CAPILLARY TENSION IN A LIQUID-FILLED POROUS DIELECTRIC FILM

Question

A porous dielectric film is bonded to a thick wafer, and its pores are filled with a liquid. The relative vapour pressure of that liquid in the surrounding gas is lowered from 1 to x at constant temperature, and the pores remain filled. Find the change in the in-plane film stress. Evaluate it for a model mesoporous titania film filled with ethanol at x = 0.5.

Conventions and premises

Stress σ is positive in tension. Pressure p is positive in compression. Axes 1 and 2 lie in the film plane, and axis 3 is normal to it. The symbol Δ denotes the value at x minus the value at x = 1.

(a) The temperature T and the total gas pressure P are constant. An inert carrier gas, insoluble in the liquid, makes up the difference between P and the partial pressure p_v of the vapour. The gas mixture is ideal.

(b) The pore liquid is pure and incompressible, with molar volume V_m. It has the chemical potential of bulk liquid at its own pressure p_l. The pores are connected and weight is neglected, so p_l is uniform.

(c) The relative vapour pressure is x = p_v/p_e, where p_e is the partial pressure in equilibrium with a flat surface of the liquid at the same T and P.

(d) The film is an isotropic, linear poroelastic solid with Biot coefficient b > 0, drained shear modulus G > 0 and drained Poisson ratio ν, where −1 < ν < 1/2. The solid–liquid interfacial stress does not change.

(e) The substrate is rigid and the bond is perfect. The fields are uniform along the film plane, so edges are excluded. The stress sought is that in the film interior, below the layer containing the menisci.

Step 1. Pressure in the pore liquid

At constant T, the chemical potential of the liquid obeys dμ_l = V_m dp. Since V_m is constant, integration from P to p_l gives

μ_l(p_l) = μ_l(P) + V_m (p_l − P).   (1)

For the ideal vapour, dμ_v = RT dp_v/p_v. Integration from p_e to x p_e gives

μ_v(x p_e) = μ_v(p_e) + RT ln x.   (2)

By the definition of p_e, μ_l(P) = μ_v(p_e). Equilibrium between pore liquid and vapour requires μ_l(p_l) = μ_v(x p_e). Equating (1) and (2) therefore leaves

p_l − P = (RT/V_m) ln x.   (3)

At x = 1 the liquid pressure equals P. Because P is constant, the change in pore pressure is

Δp = (RT/V_m) ln x.   (4)

For x < 1 the logarithm is negative, so the liquid pressure falls.

Step 2. Condition for the pores to remain filled

Let the pores open at the film surface through circular mouths with sharp rims, radius at most a, and walls normal to the surface. The liquid wets the walls with zero contact angle, its surface tension is γ, and no bubble nucleates inside it.

A meniscus pinned at the rim of a mouth of radius a is a spherical cap of depth h, with 0 < h ≤ a when the liquid pressure is below P. The geometry of the cap gives its radius of curvature r:

r² = a² + (r − h)², hence r = (a² + h²)/(2h).

Subtracting a gives

r − a = (a − h)²/(2h) ≥ 0.

The smallest radius is thus r = a, reached at h = a, where the cap is a hemisphere tangent to the wall. By the Young–Laplace law, P − p_l = 2γ/r. The pinned meniscus can therefore support any pressure difference up to 2γ/a. A narrower mouth supports a larger difference, so the widest mouth sets the limit. With (3), the condition becomes

−(RT/V_m) ln x ≤ 2γ/a,

or

x ≥ x_min = exp[−2γV_m/(aRT)].   (5)

Step 3. Mechanical conditions on the film

The rigid substrate fixes the in-plane strains:

Δε₁₁ = Δε₂₂ = 0.   (6)

For the normal stress, consider a slice of film bounded by one plane in the gas just above the surface and one plane in the film interior. The menisci lie inside the slice, so their surface tension is an internal force. Forces on opposite side faces cancel because the fields are uniform along the plane. The gas exerts the normal stress −P on the upper plane, so force balance gives σ₃₃ = −P on the lower one. Since P is constant,

Δσ₃₃ = 0.   (7)

Here σ₃₃ is the total stress, carried by solid and liquid together.

Step 4. Poroelastic response

The Biot law for the changes in total stress is

Δσᵢⱼ = λ Δε_kk δᵢⱼ + 2G Δεᵢⱼ − b Δp δᵢⱼ,   (8)

where repeated k is summed, and the drained Lamé modulus is

λ = 2Gν/(1 − 2ν).   (9)

By (6), Δε_kk = Δε₃₃. The 33 component of (8), combined with (7), reads

0 = (λ + 2G) Δε₃₃ − b Δp,

so that

Δε₃₃ = b Δp/(λ + 2G).   (10)

The 11 component contains no direct strain term 2G Δε₁₁, because that strain is zero. Hence

Δσ₁₁ = λ Δε₃₃ − b Δp = −b Δp [1 − λ/(λ + 2G)].   (11)

From (9),

λ + 2G = 2G[ν + (1 − 2ν)]/(1 − 2ν) = 2G(1 − ν)/(1 − 2ν),

and therefore λ/(λ + 2G) = ν/(1 − ν). The bracket in (11) becomes

1 − ν/(1 − ν) = (1 − 2ν)/(1 − ν).

The 22 component is identical by symmetry. The equal in-plane stress changes are

Δσ₁₁ = Δσ₂₂ = −b [(1 − 2ν)/(1 − ν)] Δp.   (12)

Step 5. Result

Inserting (4) into (12) gives

Δσ = −b [(1 − 2ν)/(1 − ν)] (RT/V_m) ln x,   x_min ≤ x ≤ 1.   (13)

For x < 1, −ln x is positive. The factors b and (1 − 2ν)/(1 − ν) are positive under premise (d). The film therefore gains tensile stress, and the gain increases as x falls. By (10), the film also becomes thinner.

Step 6. Check by a second route

Detach the film in thought and apply Δp with no change in total stress. One third of the trace of (8) gives 0 = κ Δε_kk − b Δp, where κ = λ + 2G/3 is the drained bulk modulus. Each normal strain is one third of Δε_kk:

ε_free = b Δp/(3κ).

For Δp < 0 this is a contraction. To reattach the film, apply the in-plane strain −ε_free at constant pore pressure, keeping Δσ₃₃ = 0. Hooke's law for equal in-plane stresses, with drained Young's modulus E, is

−ε_free = (Δσ − νΔσ)/E.

Thus Δσ = −E ε_free/(1 − ν). Substituting ε_free and E = 3κ(1 − 2ν) gives

Δσ = −b [(1 − 2ν)/(1 − ν)] Δp,

which agrees with (12).

Step 7. Numerical illustration

Take a model mesoporous titania dielectric film on a silicon wafer, filled with ethanol, at T = 300 K and x = 0.5. The following parameters are assumed:

Molar volume of the liquid: V_m = 60 cm³/mol
Surface tension: γ = 0.02 N/m
Largest mouth radius: a = 1 nm
Biot coefficient: b = 0.8
Drained Poisson ratio: ν = 0.2

First check that the pores remain filled. Equation (5) gives x_min = 0.382, which is below the chosen x, so (13) applies.

The pressure scale is RT/V_m = 41.6 MPa, and ln x = −0.693. Equation (4) gives

Δp = −28.8 MPa.

The constraint factor is (1 − 2ν)/(1 − ν) = 0.750. The stress change is therefore

Δσ = −(0.8) × (0.750) × (−28.8 MPa) = 17.3 MPa.

In this model, lowering the relative vapour pressure from 1 to 0.5 adds 17.3 MPa of in-plane tension to the filled film.

Step 5 is illustrated by plotting Δσ from (13) against x for three drained Poisson ratios, with T = 300 K, V_m = 60 cm³/mol and b = 0.8 held fixed. The tension rises ever more steeply as x falls from 1 towards the filling limit x_min = 0.382, where the curves end. At a given x below 1, a larger ν gives a smaller stress change.

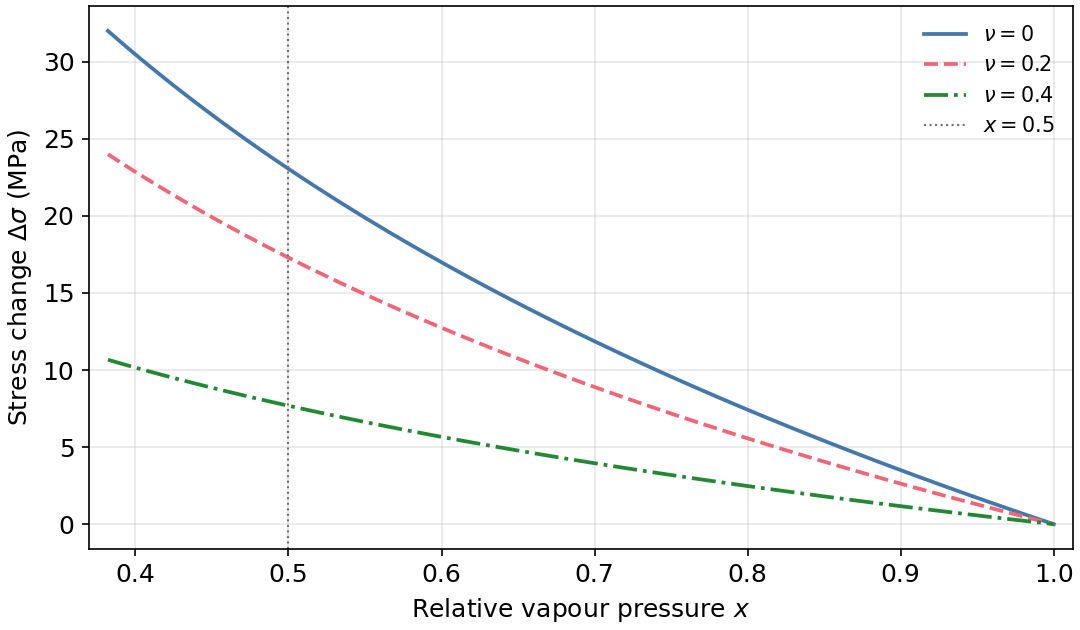

